# Margin comments on roughness-limited conduction in a film

**Conventions.** A metal film fills $0<z<d+h(\mathbf r)$, where $\mathbf r=(x,y)$. The wall at $z=0$ is flat, the other is rough, and both are hard: the wave function vanishes on them. The height $h$ has zero mean and the correlation $\langle h(\mathbf r)h(\mathbf r')\rangle=C(\mathbf r-\mathbf r')$. Its integral is

$$S_0=\int C(\mathbf r)\,d^2r ,$$

a length to the fourth power. Electrons have a parabolic band of mass $m$, spin degeneracy two and charge $-e$. The flat film of area $A$ has the states

$$\phi_n(z)\frac{e^{i\mathbf q\cdot\mathbf r}}{\sqrt A},\qquad \phi_n=\sqrt{\tfrac2d}\,\sin k_nz,\qquad k_n=\frac{n\pi}{d},\qquad \varepsilon=\frac{\hbar^2(k_n^2+q^2)}{2m}.$$

The Fermi wavenumber is $k_F$, and $N=k_Fd/\pi$ measures the number of occupied subbands. Bulk collisions relax every state at the rate $1/\tau_0=\hbar k_F/(ml)$, with $l$ the bulk mean free path. The result to be built is

$$\frac{\sigma}{\sigma_0}=\frac32\left[\frac{1+K}{K^{3/2}}\arctan\sqrt K-\frac1K\right],\qquad K=\frac{S_0k_F^4\,l}{3\pi d},$$

where $\sigma_0$ is the bulk conductivity.

## Comment 1: a finite matrix element from an infinite wall

**Problem.** The wall potential is infinite, so its matrix elements cannot be written down directly. Find the amplitude that couples $(n,\mathbf q)$ to $(n',\mathbf q')$ to first order in $h$.

**Solution.** Write $\psi=\psi_0+\psi_1$, with $\psi_0$ the flat-film state and $\psi_1$ of first order in $h$. Expanding the condition $\psi(\mathbf r,d+h)=0$ gives

$$\psi_1(\mathbf r,d)=-h(\mathbf r)\,\partial_z\psi_0(\mathbf r,d).$$

The roughness has moved from the domain into a boundary value. Inside the flat film, $\psi_1$ obeys $(\varepsilon+\hbar^2\nabla^2/2m)\psi_1=0$. Multiply by the conjugate of a final state $f$, which vanishes on both flat walls, and integrate by parts twice. With $a=\int f^*\psi_1\,d^3r$,

$$(\varepsilon-\varepsilon_f)\,a=\frac{\hbar^2}{2m}\int\psi_1(\mathbf r,d)\,\partial_zf^*(\mathbf r,d)\,d^2r .$$

First-order perturbation theory has the form $(\varepsilon-\varepsilon_f)a=M$, so the right side is the required matrix element. Since $\partial_z\phi_n(d)=(-1)^n\sqrt{2/d}\,k_n$,

$$M=-(-1)^{n+n'}\frac{\hbar^2k_nk_{n'}}{md}\;\frac1A\int h(\mathbf r)\,e^{i(\mathbf q-\mathbf q')\cdot\mathbf r}\,d^2r .$$

For uniform $h$ and $n'=n$ this is $-\hbar^2k_n^2h/(md)$, which equals $h\,\partial\varepsilon/\partial d$, the shift of a level when the film is widened.

## Comment 2: where the fourth power of $k_F$ starts

**Problem.** The roughness is short-ranged: the Fourier transform of $C$ equals $S_0$ for every in-plane momentum transfer up to $2k_F$. Find the wall scattering rate of subband $n$ at the Fermi energy.

**Solution.** Averaging the squared amplitude gives

$$\langle|M|^2\rangle=\left(\frac{\hbar^2k_nk_{n'}}{md}\right)^2\frac{S_0}{A}.$$

Scattering conserves spin, so each final subband offers $m/(2\pi\hbar^2)$ states per area and energy. The golden rule then yields

$$\frac1{\tau_n^{w}}=\frac{2\pi}{\hbar}\,\frac{m}{2\pi\hbar^2}\,S_0\sum_{n'}\left(\frac{\hbar^2k_nk_{n'}}{md}\right)^2=\frac{\hbar S_0k_n^2}{md^2}\sum_{n'}k_{n'}^2 .$$

The sum runs over subbands with $k_{n'}<k_F$. For $N\gg1$ it becomes an integral with spacing $\pi/d$:

$$\sum_{n'}k_{n'}^2\to\frac d\pi\int_0^{k_F}k^2\,dk=\frac{d\,k_F^3}{3\pi}.$$

Hence

$$\frac1{\tau_n^{w}}=\frac{\hbar S_0k_F^3k_n^2}{3\pi md}.$$

The factor $k_n^2$ belongs to the initial state and $k_F^3$ to the sum over final states. One power of $1/d$ has been cancelled by the number of final subbands, which grows as $d$.

## Comment 3: what "weak enough" means

**Problem.** Turn the rate into a loss probability per encounter with the rough wall, and state the condition on $S_0$.

**Solution.** An electron in subband $n$ has the transverse speed $\hbar k_n/m$. It returns to the rough wall after the time $2dm/(\hbar k_n)$. The product of this time and the rate is

$$P_n=\frac{2S_0k_F^3k_n}{3\pi}.$$

The thickness has dropped out, as it must for a property of one wall. A first-order probability requires $P_n\ll1$ for all occupied subbands. The largest value belongs to $k_n=k_F$, so the condition is

$$\frac{2S_0k_F^4}{3\pi}\ll1 .$$

It contains neither $l$ nor $d$. A large $K$ is therefore compatible with weak roughness when $l\gg d$: many weak encounters then occur within one bulk free path.

The same condition protects the use of separate subband populations. Neighbouring levels near $k_n$ are $\hbar^2k_n\pi/(md)$ apart for $n\gg1$, and the wall broadening $\hbar/\tau_n^w$ divided by this spacing is $P_n/(2\pi)$.

## Comment 4: why the lifetime is also the transport time

**Problem.** Solve the Boltzmann equation for a field $E$ along $x$, with populations diagonal in $n$ and $k_BT\ll E_F$.

**Solution.** Let $f=f_0+g$. In the steady state,

$$-eEv_x\frac{\partial f_0}{\partial\varepsilon}=-g\left(\frac1{\tau_0}+\frac1{\tau_n^{w}}\right)+(\text{wall in-scattering}).$$

Try $g=eEv_x\tau_n\,\partial f_0/\partial\varepsilon$. The wall transition rate does not depend on the direction of $\mathbf q'$, so in-scattering contains the angular integral of $v_x'$, which vanishes. This holds for every pair of subbands. The trial form therefore solves the equation with

$$\frac1{\tau_n}=\frac1{\tau_0}+\frac1{\tau_n^{w}} .$$

Rates add within one subband. Different subbands then conduct in parallel, so their conductivities add.

At the Fermi energy the in-plane speed satisfies $v_n^2=\hbar^2(k_F^2-k_n^2)/m^2$, and the angular average of $v_x^2$ is $v_n^2/2$. Including both spins and dividing the sheet current by $d$,

$$\sigma=\frac{e^2}{2\pi md}\sum_n(k_F^2-k_n^2)\,\tau_n .$$

For $\tau_n=\tau_0$ and $N\gg1$ the sum gives $\sigma_0=n_ee^2\tau_0/m$ with the bulk density $n_e=k_F^3/(3\pi^2)$. Inserting $\tau_0=ml/(\hbar k_F)$ removes the mass:

$$\sigma_0=\frac{e^2k_F^2\,l}{3\pi^2\hbar}.$$

## Comment 5: the closed form

**Problem.** Combine the bulk and wall rates and carry out the subband sum for $N\gg1$ and $\sqrt K\ll N$.

**Solution.** Let $u=k_n/k_F$. The ratio of the two rates is

$$\frac{\tau_0}{\tau_n^{w}}=\frac{ml}{\hbar k_F}\,\frac{\hbar S_0k_F^3k_n^2}{3\pi md}=Ku^2 ,$$

so $\tau_n=\tau_0/(1+Ku^2)$. The summand varies over the scales $\Delta u=1$ and $\Delta u=1/\sqrt K$, while subbands are $1/N$ apart. Under the two stated conditions the sum becomes an integral:

$$\frac\sigma{\sigma_0}=\frac32\int_0^1\frac{1-u^2}{1+Ku^2}\,du .$$

Split the integrand as

$$\frac{1-u^2}{1+Ku^2}=-\frac1K+\frac{1+K}{K}\,\frac1{1+Ku^2}.$$

The last fraction integrates to $\arctan(\sqrt K)/\sqrt K$. Therefore

$$\boxed{\frac{\sigma}{\sigma_0}=\frac32\left[\frac{1+K}{K^{3/2}}\arctan\sqrt K-\frac1K\right]}$$

The integrand falls with $K$ at every $u$ between 0 and 1, so the conductivity ratio falls monotonically.

## Comment 6: the two ends, and the scale beyond them

**Problem.** Find the limits of the closed form. Then find what replaces it when $K\gg1$ but $\sqrt K$ is comparable with $N$ or larger.

**Solution.** For small $K$, expand the integrand to first order:

$$\frac\sigma{\sigma_0}=1-\frac K5+O(K^2).$$

For large $K$, the arctangent tends to $\pi/2$, and

$$\frac\sigma{\sigma_0}\to\frac{3\pi}{4\sqrt K},\qquad \sigma\to\frac{e^2}{4\pi\hbar}\sqrt{\frac{3\pi\,l\,d}{S_0}} .$$

This limit still contains $l$. Subbands with $u\lesssim1/\sqrt K$ meet the wall so weakly that bulk collisions set their lifetime, and they carry the leading current.

When $\sqrt K$ reaches $N$, the discreteness of these low subbands matters. For $K\gg1$ and $N\gg1$ the leading sum is

$$\frac\sigma{\sigma_0}\simeq\frac3{2N}\sum_{n=1}^{\infty}\frac1{1+Kn^2/N^2}=\frac3{4N}\left[y\coth y-1\right],\qquad y=\frac{\pi N}{\sqrt K},$$

by the partial-fraction expansion of the hyperbolic cotangent. For $y\gg1$ it returns $3\pi/(4\sqrt K)$. For $y\ll1$, $y\coth y-1\to y^2/3$, so

$$\frac\sigma{\sigma_0}\to\frac{\pi^2N}{4K},\qquad \sigma\to\frac{e^2d^2}{4\hbar S_0k_F}.$$

Now $l$ has cancelled. This is the conductivity limited by quantum roughness scattering alone, and it grows as $d^2$. The boxed formula describes the departure from bulk up to $\sqrt K\ll N$; the expression with $\coth y$ continues it to the roughness limit.

Replacing the subband integral by the discrete sum changes the conductivity ratio at large $K$, as plotted here against $K$ for fixed $N=$ 63.7. The boxed formula and the expression with $\coth y$ lie close together at the left and have clearly separated where $\sqrt K=N$. Beyond that mark the discrete sum falls more steeply and joins the roughness limit, while the boxed formula stays too high.

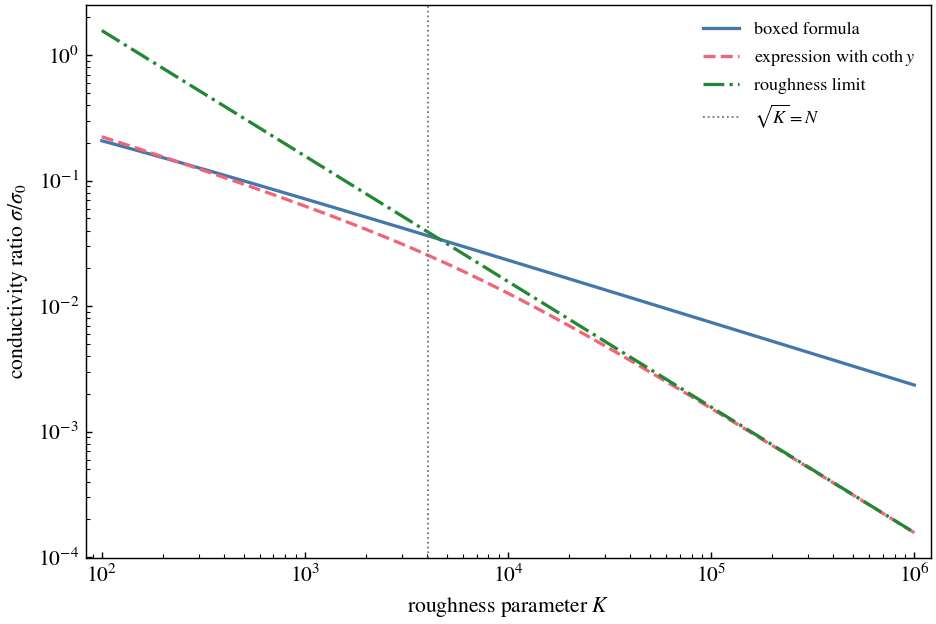

## Comment 7: a metal film at low temperature

**Problem.** A model metal film has $d=$ 40 nm, $T=$ 77 K and $S_0=$ 0.0005 nm$^4$. Assume $k_F=$ 5 nm$^{-1}$, a bulk mean free path $l=$ 300 nm at this temperature, and the free-electron mass. One wall is rough, with short-range correlation. Check the conditions and find the conductivity.

**Solution.** Temperature enters through the assumed $l$ and through the sharpness of the Fermi edge. The Fermi energy $\hbar^2k_F^2/(2m)$ is 0.952 eV, and $k_BT/E_F=$ 0.00697. The remaining quantities are:

| Quantity | Value |
|---|---|
| $N=k_Fd/\pi$ | 63.7 |
| Largest loss per encounter, $2S_0k_F^4/(3\pi)$ | 0.0663 |
| $K$ | 0.249 |
| $\sqrt K/N$ | 0.00783 |
| $\sigma/\sigma_0$ | 0.955 |
| $\sigma_0$ | 6.17 × 10⁷ S/m |
| $\sigma$ | 5.89 × 10⁷ S/m |

The loss per encounter is below one tenth, and $\sqrt K$ is below one hundredth of $N$. Roughness lowers the model film's conductivity by 4.51 percent.

The replacement of sums by integrals can be checked with the 63 occupied subbands themselves. Keep the discrete sum in the wall rate, and divide the discrete conductivity by $n_ee^2\tau_0/m$ with the discrete density

$$n_e=\frac1{2\pi d}\sum_n(k_F^2-k_n^2).$$

This gives the ratio 0.9547, against 0.9549 from the closed form.

Two further numbers locate this film in the crossover. The closed form falls to one half at $K=$ 10.6. With $d$, $S_0$ and $k_F$ held fixed, that requires a bulk mean free path of 12.8 µm.

The weak-roughness condition also limits the metals to which this $S_0$ may be applied. The largest first-order loss reaches one at

$$k_F=\left(\frac{3\pi}{2S_0}\right)^{1/4},$$

which is 9.85 nm$^{-1}$ here. A metal with $k_F$ at or above this value violates the premise $P_n\ll1$ at the given roughness, whatever its thickness or bulk mean free path.